Anisotropic screened Madelung potential of a charged supercell

1. Premises and conventions

I want the difference in electrostatic energy between a charged defect in a periodic supercell and the same defect in an unbounded crystal, when the screening depends on direction. I also want the potential in the supercell at points away from the defect. I work in Gaussian units; the SI form of each potential and energy follows on multiplying by 1/(4πε₀). Potentials are electrostatic potentials, so a charge q in a potential Φ has the energy qΦ.

(P1) The host is a homogeneous, linear, local dielectric. Its relative permittivity ε is a real, symmetric, positive-definite matrix, the same in the periodic and the isolated system. A free charge density ρ_f produces a potential Φ that obeys

−∇·ε∇Φ = 4πρ_f.   (1)

(P2) The defect is a bounded density ρ(r) of total charge q, which vanishes outside a finite region around the origin and is the same in both systems. By a point charge I mean the limit in which this region shrinks at fixed q.

(P3) In the periodic system the defect is repeated on a Bravais lattice of vectors R with cell volume V. The reciprocal vectors G satisfy exp(iG·R) = 1. The potential is periodic, and I fix its zero by requiring its cell average to vanish. Each cell also holds a uniform free charge density −q/V.

(P4) In the isolated system there is one defect and no background, and the potential vanishes at infinity.

The background in (P3) is required by periodicity. The integral of the left side of (1) over a cell is a flux through the cell boundary, and the contributions of opposite faces cancel, so the free charge in the cell has to sum to zero.

The energy is the field energy (1/8π)∫∇Φ·ε∇Φ d³r, taken over one cell for E_per and over all space for E_iso. I integrate by parts and use (1):

E = ½ ∫ρ_f Φ d³r.   (2)

The surface term cancels between opposite faces in the periodic case. In the isolated case it falls as the inverse radius of the bounding surface, because Φ falls as 1/r and its gradient as 1/r², as (5) below shows.

A prime on a sum means that the term R = 0 or G = 0 is left out.

2. Scaling the anisotropy away

By (P1), ε has a symmetric positive-definite square root. I define

u = ε^(−1/2) r,   s(r) = |u| = √(r·ε⁻¹·r),   D = √(det ε).   (3)

The surfaces of constant s are spheres in u and ellipsoids in r. Their semi-axes lie along the principal directions of ε and are proportional to the square roots of its eigenvalues.

The chain rule gives ∇_r = ε^(−1/2)∇_u, and therefore

∇_r·ε∇_r = ∇_u·ε^(−1/2) ε ε^(−1/2)∇_u = ∇_u².

The Jacobian of the map gives d³r = D d³u. A delta function has to keep unit integral, so δ(r) = δ(u)/D. For a unit point charge, (1) becomes

−∇_u² φ₀ = (4π/D) δ(u).   (4)

This is the vacuum Poisson equation for a charge 1/D. The solution that vanishes at infinity is

φ₀(r) = 1/(D s) = 1/√(det ε × r·ε⁻¹·r).   (5)

For a scalar permittivity, D = ε^(3/2) and s = r/√ε, and (5) reduces to 1/(εr).

The lattice is scaled along with the coordinates. Its vectors become U = ε^(−1/2)R and its cell volume becomes Ω = V/D. To keep the phases unchanged, G·r = K·u, the reciprocal vectors have to scale the opposite way:

K = ε^(1/2) G,   K² = G·ε·G.   (6)

Thus ε⁻¹ enters the real-space distances and ε enters the reciprocal-space ones.

3. The periodic potential of a unit charge

Let φ be the potential of unit point charges on the lattice together with their background:

−∇·ε∇φ = 4π [ Σ_R δ(r − R) − 1/V ].   (7)

The lattice of delta functions has the Fourier series (1/V) Σ_G exp(iG·r). The background cancels its G = 0 term. The operator −∇·ε∇ multiplies exp(iG·r) by G·ε·G, which is positive for G ≠ 0. Equation (7) thus fixes every Fourier coefficient of φ except the one at G = 0, and (P3) sets that one to zero:

φ(r) = (4π/V) Σ′_G exp(iG·r)/(G·ε·G).   (8)

Since all its coefficients are fixed, the solution is unique. I read (8) as the Fourier series of a distribution. It does not converge absolutely, because the terms fall as 1/G² while the number of vectors in a shell grows as G² dG. The next step turns it into two absolutely convergent sums.

4. The Ewald split

I choose a parameter g > 0 with the dimension of an inverse length and use erfc + erf = 1 to divide (5) into two parts:

φ₀ = ψ + erf(gs)/(D s),   ψ(r) = erfc(gs)/(D s).   (9)

The first part carries the singularity at the origin. It is short-ranged, since erfc(x) ≤ exp(−x²) for x ≥ 0. The second part is smooth. With the radial Laplacian ∇_u² f = (1/s) d²(sf)/ds² and d erf(gs)/ds = (2g/√π) exp(−g²s²), I find

−∇_u² [erf(gs)/(D s)] = 4π (g³/(π^(3/2) D)) exp(−g²s²).   (10)

So the smooth part is the potential of a unit Gaussian charge that is spherical in u and ellipsoidal in r.

I need the Fourier transform of ψ. The factor D from the volume element cancels the 1/D in ψ, and the angular average of exp(−iK·u) is sin(Ks)/(Ks). Hence

ψ̃(G) = ∫ψ(r) exp(−iG·r) d³r = (4π/K) ∫₀^∞ erfc(gs) sin(Ks) ds.

I integrate by parts, taking (1 − cos Ks)/K as the antiderivative of sin Ks. The boundary term vanishes at s = 0 through the factor 1 − cos Ks and at infinity through the erfc. What remains is

∫₀^∞ erfc(gs) sin(Ks) ds = (2g/(√π K)) ∫₀^∞ (1 − cos Ks) exp(−g²s²) ds.

The Gaussian integral ∫₀^∞ cos(Ks) exp(−g²s²) ds equals (√π/(2g)) exp(−K²/(4g²)). Using it once at K and once at zero gives

ψ̃(G) = (4π/K²) [1 − exp(−K²/(4g²))],   G ≠ 0.   (11)

At G = 0 the same integration by parts, now with the antiderivative s²/2, gives

ψ̃(0) = 4π ∫₀^∞ s erfc(gs) ds = 4√π g ∫₀^∞ s² exp(−g²s²) ds = π/g².   (12)

Now I form the periodic function χ(r) = Σ_R ψ(r − R). Its Fourier coefficient is (1/V) times the integral of χ exp(−iG·r) over one cell. Because exp(iG·R) = 1, the translated cells join into one integral over all space, and the coefficient is ψ̃(G)/V.

I subtract these coefficients from those of (8). For G ≠ 0 the term 4π/(VK²) cancels, and φ − χ has the coefficient (4π/(VK²)) exp(−K²/(4g²)). For G = 0 the coefficient of φ is zero and that of χ is π/(Vg²), so φ − χ has the coefficient −π/(Vg²). Adding χ back, I obtain

φ(r) = Σ_R erfc(g s(r − R))/(D s(r − R))
  + (4π/V) Σ′_G exp(−G·ε·G/(4g²)) cos(G·r)/(G·ε·G)
  − π/(Vg²).   (13)

The sines have dropped out because G and −G occur in pairs. Both sums have Gaussian bounds on their terms and converge absolutely at every r that is not a lattice point. The right side is independent of g, since it equals the function (8), which was defined without g. The constant −π/(Vg²) removes the cell average of the real-space sum and so enforces the zero of potential chosen in (P3).

5. The Madelung potential

The images and the background add to the isolated potential the amount

w(r) = φ(r) − φ₀(r).   (14)

I define the Madelung potential v_M as the limit of w at r = 0. It is the potential, per unit defect charge, that the images and the background produce at the defect.

The one singular term of (13) at the origin is the term R = 0. Combined with −φ₀ it gives

[erfc(gs) − 1]/(D s) = −erf(gs)/(D s).

The series erf(x) = (2/√π)(x − x³/3 + …) shows that this tends to −2g/(√π D), whatever the direction of approach. All other terms are continuous at the origin and are evaluated there. With s_R = √(R·ε⁻¹·R), the result is

v_M = Σ′_R erfc(g s_R)/(s_R √(det ε))
  + (4π/V) Σ′_G exp(−G·ε·G/(4g²))/(G·ε·G)
  − 2g/√(π det ε) − π/(Vg²).   (15)

I call the four terms the real-space, reciprocal, self and background terms. Their sum is independent of g, because φ and φ₀ are.

For later use I need the equation that w obeys. Subtracting the equation of φ₀ from (7) removes the delta function at the origin. Let s_min be the smallest s_R with R ≠ 0. The region s < s_min contains no other delta function, so there

∇_u² w = 4π/V.   (16)

6. The energy difference

By linearity, the potentials of the extended defect in the two systems are

Φ_per(r) = ∫ρ(r′) φ(r − r′) d³r′,   Φ_iso(r) = ∫ρ(r′) φ₀(r − r′) d³r′.   (17)

Applying −∇·ε∇ to the first and using (7) returns 4π times the repeated defect density plus the background −q/V. Its cell average vanishes because that of φ does. It therefore meets (P3).

In (2) for the periodic system, the background contributes −q/(2V) times the cell integral of Φ_per, which is zero. The repeated density integrated against a periodic function over one cell equals a single ρ integrated against it over all space. Hence E_per = ½∫ρΦ_per d³r, while E_iso = ½∫ρΦ_iso d³r. Their difference is

E_per − E_iso = ½ ∫∫ρ(r) ρ(r′) w(r − r′) d³r d³r′.   (18)

To reach the point charge I replace ρ(r) by λ⁻³ρ(r/λ) and let λ go to zero. The energy E_iso grows as 1/λ, but the singular kernel φ₀ is absent from (18). After a change of variables the kernel there is w(λ(r − r′)), which tends to v_M uniformly on the finite region occupied by the charge, since w is continuous at the origin. The two integrals over ρ then give q each:

E_per − E_iso = ½ q² v_M   (point charge).   (19)

The correction to be added to the periodic energy to obtain the isolated one is −½q²v_M.

7. A defect of finite size

Equation (18) can be evaluated without shrinking the charge if I add one premise.

(P5) The density ρ depends on r through s alone and vanishes for s > b, where 2b < s_min.

I define its second moment in the scaled metric, and a constant C with the dimension of a potential:

Q = ∫ρ(r) s(r)² d³r,   C = (2π/3) Q/V.   (20)

Suppose a function F satisfies ∇_u²F = 4π/V throughout a ball of radius b about a point u₀, the image of r₀. Since ∇_u²|u − u₀|² = 6, the function F − (2π/3) |u − u₀|²/V is harmonic in that ball. By the mean-value theorem for harmonic functions, its average over a sphere about u₀ equals its value at the centre. The average of F over a sphere of radius s is therefore F(r₀) + (2π/3) s²/V. Under (P5) the density is a superposition of uniform spherical shells in u, and summing over them gives

∫ρ(r′) F(r₀ − r′) d³r′ = q F(r₀) + C.   (21)

I apply this to F = w. If r and r′ both lie within the charge, the triangle inequality in u gives s(r − r′) ≤ 2b < s_min, so (16) holds wherever it is needed. The integral over r′ in (18) gives q w(r) + C. The function w is even, so the integral over r is (21) again with r₀ = 0, and it gives q(q v_M + C) + qC. Halving this,

E_per − E_iso = ½ q² v_M + qC.   (22)

Shrinking the charge by λ multiplies Q by λ², so (22) returns to (19) in the point limit.

8. The potential at atomic sites

Let r_j be a site that is not a lattice point of the defect. A point charge q at the origin, with its images and background, produces there

V_PC(r_j) = q φ(r_j),   (23)

with φ from (13). This is the point-charge potential of the Kumagai–Oba scheme. It is built from the same Ewald sums as v_M, with three differences: the real-space sum includes R = 0 and is measured from the site, the reciprocal terms carry the factor cos(G·r_j), and there is no self term. The self term arose from subtracting φ₀, and nothing is subtracted in (23).

Now let the site lie outside the defect charge and all its images, so that s(r_j − R) > b for every R. By (7), φ satisfies ∇_u²φ = 4π/V in the ball of radius b about the site. Equation (21) with F = φ turns (17) into

Φ_per(r_j) − V_PC(r_j) = C.   (24)

The difference has the same value at all such sites. It is also the constant that appears in the energy (22). I can therefore eliminate Q between the two equations:

E_iso = E_per − ½ q² v_M − q [Φ_per(r_j) − V_PC(r_j)].   (25)

The last term is the potential-alignment term. Under (P1) to (P5), the isolated energy follows from the periodic energy, the lattice sum (15) and the periodic potential at one outside site, without knowledge of the radial profile of the charge. Equations (13), (15) and (19) rest on (P1) to (P4), and (22), (24) and (25) need (P5) as well.

9. Dependence on cell size and shape

I multiply (15) by D and write it in the scaled quantities, using V = DΩ:

D v_M = Σ′_U erfc(g|U|)/|U| + (4π/Ω) Σ′_K exp(−K²/(4g²))/K² − 2g/√π − π/(Ωg²).   (26)

The right side is (15) for the scaled lattice in vacuum. If I stretch that lattice uniformly by a factor λ and use the freedom in g to replace g by g/λ, each of the four terms is divided by λ. The number α = −D Ω^(1/3) v_M is therefore unchanged by the stretch, and it depends on the shape of the scaled lattice and not on its size. Since D Ω^(1/3) = (det ε)^(1/3) V^(1/3),

v_M = −α/[(det ε)^(1/3) V^(1/3)].   (27)

The anisotropy thus enters in two ways. The prefactor contains the geometric mean of the three principal permittivities, and the Madelung constant is that of the scaled lattice. At fixed shape and fixed defect, the first term of (22) falls as V^(−1/3) and the second as 1/V.

For an orthogonal cell with edges L_i along the principal axes of ε, the scaled edges are L_i/√ε_i. The scaled lattice is simple cubic when the L_i are proportional to √ε_i, and (26) then gives α = 2.83730.

10. Numerical illustration: a model oxygen vacancy in rutile TiO₂

I use the compiled lattice constants a = 4.59308 Å and c = 2.95889 Å (Burdett 1987) and the compiled static permittivity along c, ε∥ = 170 (Crystal data cards). For the two directions perpendicular to c I assume ε⊥ = 86. I model the vacancy as an assumed charge q = +2e, with e the elementary charge. Using static permittivities amounts to the premise that both the electrons and the ions of the host have relaxed around it. The results below belong to this model.

The supercell is a 3 × 3 × 5 repetition of the tetragonal cell, with z along c. Its edges are L_a = 13.78 Å and L_c = 14.79 Å, and its volume is V = 2809 Å³. With ε = diag(ε⊥, ε⊥, ε∥), I have D = ε⊥√ε∥ = 1121. For integers i, j, k the two quadratic forms are

s_R² = (i² + j²) L_a²/ε⊥ + k² L_c²/ε∥,

G·ε·G = 4π² [ (i² + j²) ε⊥/L_a² + k² ε∥/L_c² ].

The scaled edges are L_a/√ε⊥ = 1.486 Å and L_c/√ε∥ = 1.135 Å. The axial ratio is 1.07 for the real cell and 0.764 for the scaled one. The c edge is the longest edge of the real cell and the shortest of the scaled cell, so the nearest images in the scaled metric lie along c.

I evaluate (15) with each index running from −4 to 4, for three values of g. Each term is multiplied by q²/2, which is q²/(8πε₀) in SI, and listed in meV.

g (Å⁻¹) | real-space | reciprocal | self | background | sum
1.0 | 8.527 | 0.336 | -28.981 | -32.209 | -52.327
1.5 | 0.849 | 4.611 | -43.472 | -14.315 | -52.327
2.0 | 0.062 | 13.625 | -57.962 | -8.052 | -52.327

The separate terms change with g and their sum does not, as section 5 requires. The Madelung potential is v_M = −0.001817 Å⁻¹. In the form (27), the geometric mean permittivity is 107.9 and α = 2.767, which is below the simple cubic value. By (19), the periodic point charge lies lower in energy than the isolated one, and the correction to be added is 52.3 meV.

For the site potential I take two probe points, the face centres r_A = (L_a/2, 0, 0) and r_C = (0, 0, L_c/2). In (13) I let the real-space index along the displaced direction run from −4 to 5, which keeps the images symmetric about the probe. Equation (23) gives V_PC(r_A) = −6.03 mV and V_PC(r_C) = 10.3 mV.

To give the defect a size that meets (P5), I spread its charge uniformly over an ellipsoid of constant s with an assumed semi-axis of 2 Å perpendicular to c. Then b = 0.216 Å, and the semi-axis along c is 2.81 Å. The condition 2b < s_min holds, and both probes lie outside the charge. A uniform ball has Q = (3/5) qb², so (20) gives C = 0.599 mV and qC = 1.20 meV. By (22) the full correction is E_iso − E_per = 51.1 meV.

Finally I compare with a scalar approximation by repeating the sums in the same cell with the arithmetic mean permittivity (2ε⊥ + ε∥)/3 = 114. The point-charge correction becomes 50.7 meV, which is smaller by 3.1 percent. The site potentials become −0.338 mV at r_A and −4.23 mV at r_C, the latter opposite in sign to the tensor result. If I subtracted these scalar values from the potential Φ_per of the anisotropic model, the left side of (24) would read −5.09 mV at r_A and 15.2 mV at r_C, and the alignment term in (25) would depend on the probe even in its sign. With the tensor sum (13), both probes give the one offset C = 0.599 mV.

The point-charge correction −½q²v_M is plotted against the axial ratio L_c/L_a at fixed V = 2809 Å³ and q = +2e, for the tensor with ε⊥ = 86 and ε∥ = 170 and for its arithmetic mean. The scalar curve peaks for a cubic cell, whereas the tensor curve peaks at L_c/L_a = √(ε∥/ε⊥) = 1.41, where the scaled lattice is cubic. My supercell, at 1.07, lies near the crossing of the two curves, so the small error of the scalar energy is particular to this shape and grows for flatter or longer cells.

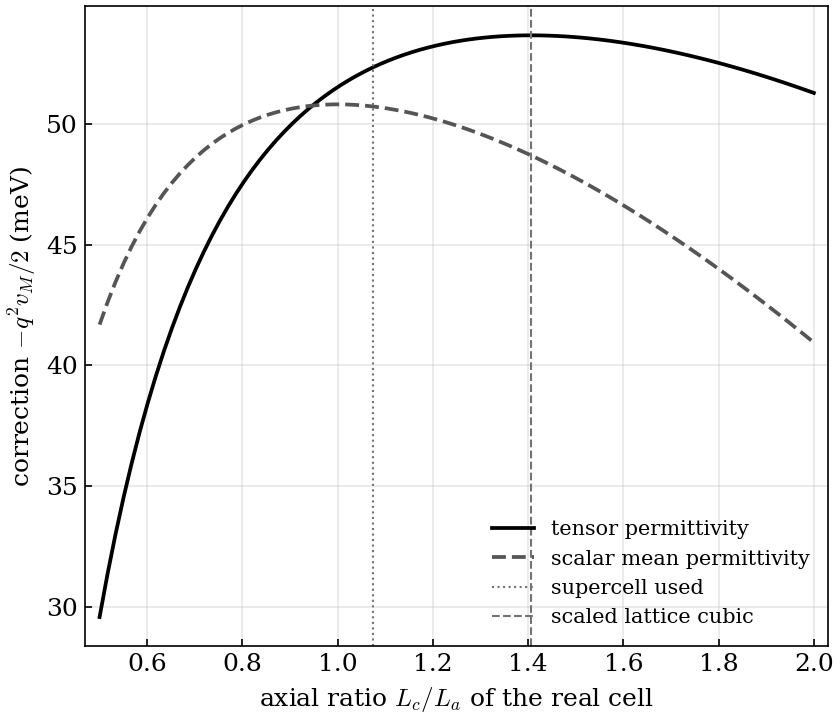

